Parabolic barrier: reaction action and absence of recrossing

RESULT

For one-dimensional classical motion over a parabolic barrier, the quantity I = (p² − λ²q²)/(2λ) is conserved. A trajectory reacts if and only if I > 0, and a reacting trajectory crosses the barrier top q = 0 exactly once.

1. PREMISES AND CONVENTIONS

The motion is classical and has one degree of freedom. The coordinate q is mass-weighted, so the kinetic energy is p²/2 and p = dq/dt. The energy is measured from the barrier top at q = 0. With a constant λ > 0, the Hamiltonian is

  H = p²/2 − λ²q²/2 for all real q.

The Poisson bracket is {f, g} = (∂f/∂q)(∂g/∂p) − (∂f/∂p)(∂g/∂q), so that {q, p} = 1.

A trajectory is followed over all times, −∞ < t < ∞. It reacts if q tends to −∞ at one end of time and to +∞ at the other. It reacts forward if q goes from −∞ to +∞, and backward if q goes from +∞ to −∞.

2. COORDINATES THAT SEPARATE THE MOTION

Hamilton's equations are

  dq/dt = ∂H/∂p = p
  dp/dt = −∂H/∂q = λ²q.

Define

  u = (p + λq)/√(2λ)
  s = (p − λq)/√(2λ).

Differentiation gives

  du/dt = (λ²q + λp)/√(2λ) = λu
  ds/dt = (λ²q − λp)/√(2λ) = −λs.

With u₀ and s₀ the values at t = 0, the solutions are

  u(t) = u₀ exp(λt)
  s(t) = s₀ exp(−λt).

The inverse relations are

  q = (u − s)/√(2λ)
  p = √(λ/2) (u + s).

The new pair is canonical, because {u, s} = [λ·1 − 1·(−λ)]/(2λ) = 1.

3. THE CONSERVED QUANTITY

The product of the two coordinates is

  I = us = (p² − λ²q²)/(2λ) = H/λ.

The exponentials cancel in this product, so I(t) = u₀s₀ at all times. Since H is an energy and λ is a rate, I has the dimension of an action.

It also acts as a canonical momentum. For I > 0, u and s have the same sign, and one can define

  θ = ½ ln(u/s).

Evaluating the bracket in the canonical pair (u, s) gives

  {θ, I} = (∂θ/∂u)(∂I/∂s) − (∂θ/∂s)(∂I/∂u)
     = [1/(2u)]u + [1/(2s)]s = 1.

Thus θ is conjugate to I. Because H = λI, it advances at the constant rate dθ/dt = ∂H/∂I = λ. This justifies the name reaction action for I.

4. THE INVARIANT LINES

The condition I = 0 means s = 0 or u = 0.

• On s = 0, that is p = +λq, the motion is q(t) = q₀ exp(λt). Points leave the origin as time increases and approach it as t → −∞. This line is the unstable manifold of the equilibrium q = p = 0.
• On u = 0, that is p = −λq, the motion is q(t) = q₀ exp(−λt). Points approach the origin as t → +∞. This line is the stable manifold.

Here q₀ is the value at t = 0. If q₀ ≠ 0, q keeps its sign and never reaches zero. If q₀ = 0, the point rests at the origin. No trajectory with I = 0 reacts.

5. POSITIVE ACTION: ONE CROSSING

Let I > 0. Then u₀ and s₀ are nonzero and have a common sign σ = ±1. Define the time

  t_c = ln(s₀/u₀)/(2λ).

This choice gives u₀ = σ√I exp(−λt_c) and s₀ = σ√I exp(λt_c). Inserting them into the solutions of section 2 gives

  q(t) = σ √(2I/λ) sinh[λ(t − t_c)]
  p(t) = σ √(2λI) cosh[λ(t − t_c)].

The hyperbolic cosine is positive, so dq/dt = p has the fixed sign σ and q is strictly monotonic. The hyperbolic sine runs from −∞ to +∞ and vanishes at t = t_c alone. The trajectory therefore reacts and crosses q = 0 exactly once. It reacts forward for σ = +1 and backward for σ = −1.

6. NEGATIVE ACTION: NO CROSSING

Let I < 0. Then u₀ and s₀ have opposite signs. Let σ be the sign of u₀ and define

  t_m = ln(|s₀|/|u₀|)/(2λ).

The same substitution, now with s₀ = −σ√|I| exp(λt_m), gives

  q(t) = σ √(2|I|/λ) cosh[λ(t − t_m)]
  p(t) = σ √(2λ|I|) sinh[λ(t − t_m)].

The coordinate keeps the sign σ. The trajectory comes in from one side, turns at distance √(2|I|/λ) from the barrier top, and returns to the same side. It does not react.

Sections 4 to 6 cover every value of I. Hence a trajectory reacts if and only if I > 0, and it then crosses q = 0 exactly once. ∎

7. CONSEQUENCE FOR THE DIVIDING LINE

Take the Boltzmann weight exp(−βH), with β = 1/(kT), on a dividing line q = a, where a ≥ 0. Up to a common constant, the flux through this line with p > 0 is

  F(a) = ∫₀^∞ p exp[−β(p² − λ²a²)/2] dp = exp(βλ²a²/2)/β.

On this line, a point with p > 0 has I > 0 exactly when p > λa. The part of the flux carried by reacting trajectories is therefore

  F_r(a) = ∫_{λa}^∞ p exp[−β(p² − λ²a²)/2] dp = 1/β.

The reacting fraction is

  κ(a) = F_r(a)/F(a) = exp(−βλ²a²/2).

At a = 0 it equals 1: each crossing with p > 0 belongs to a forward-reacting trajectory. For a > 0 it is less than 1. The difference comes from trajectories that arrive from q = +∞, cross the line inward, turn before the barrier top, and cross it again outward.

8. NUMERICAL ILLUSTRATION: TORSION AT THE ECLIPSED GEOMETRY

The system is a model of disilane, H₃Si–SiH₃, made of two equal rigid tops that turn about the Si–Si axis. Let φ be the torsion angle in radians, with φ = 0 at the eclipsed geometry. The results below belong to this model.

Moment of inertia. The hydrogen mass is m = 1.008 amu, and each hydrogen atom has an assumed distance r = 1.4 Å from the axis. The silicon atoms lie on the axis, so each top has the moment 3mr². For zero total angular momentum about the axis, the tops turn at +½ dφ/dt and −½ dφ/dt. The kinetic energy is then

  2 · ½ · 3mr² · (½ dφ/dt)² = ½ J (dφ/dt)², with J = 3mr²/2.

This gives J = 4.92 × 10⁻⁴⁷ kg m².

Barrier rate. The torsional potential is assumed to be (V₀/2)(cos 3φ − 1), with an assumed barrier height V₀ = 50 meV. Its expansion about φ = 0 begins with −9V₀φ²/4. The model keeps this quadratic term alone and extends it to all real φ. With q = √J φ, comparison with −λ²q²/2 gives

  λ = 3 √[V₀/(2J)] = 2.71 × 10¹³ s⁻¹.

The reaction action becomes

  I = J[(dφ/dt)² − λ²φ²]/(2λ).

Threshold. Start both trajectories at φ = −d with d = 0.2 rad, moving toward the eclipsed geometry with angular velocity ω > 0. The condition I > 0 reads ω > λd = 5.41 × 10¹² rad/s.

Trajectory A, with ω = 8 × 10¹² rad/s:

• The action is I = 0.299 ħ, which is positive, so the trajectory reacts.
• It crosses φ = 0 once, at t_c = ln[(ω + λd)/(ω − λd)]/(2λ) = 3.04 × 10⁻¹⁴ s after the start.
• Its angular velocity there is √(ω² − λ²d²) = 5.89 × 10¹² rad/s.

Trajectory B, with ω = 4 × 10¹² rad/s:

• The action is I = −0.115 ħ, which is negative, so the trajectory does not react.
• It turns at φ = −√(d² − ω²/λ²) = −0.135 rad.
• The turn comes at t_m = ln[(λd + ω)/(λd − ω)]/(2λ) = 3.50 × 10⁻¹⁴ s after the start.

The threshold condition ω > λd decides whether a trajectory crosses φ = 0 or turns back. The torsion angle is plotted against time for trajectories A and B and for the limiting case ω = λd, all starting at φ = −d with d = 0.2 rad and with the same λ = 2.71 × 10¹³ s⁻¹. Trajectory A crosses φ = 0 once, B turns before reaching it, and the limiting curve approaches it without crossing.

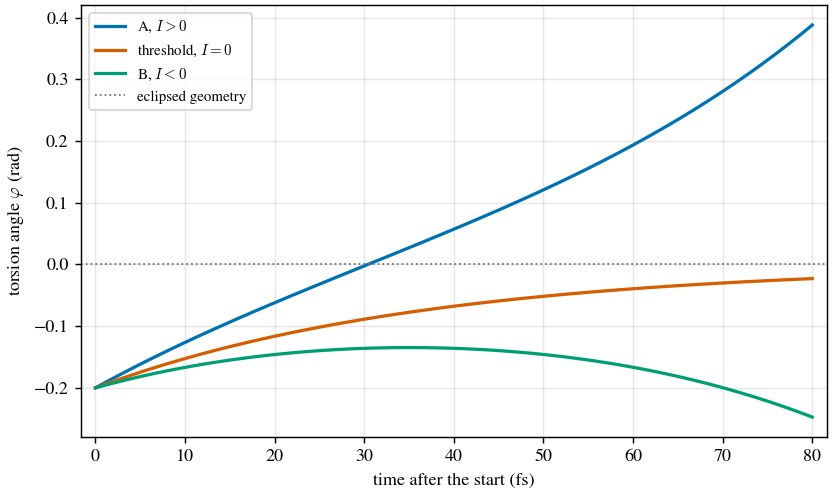

Displaced dividing line. At T = 300 K, a line placed at φ = +d instead of φ = 0 has the reacting fraction

  κ = exp[−9V₀d²/(4kT)] = 0.840.

The line at the eclipsed geometry has κ = 1.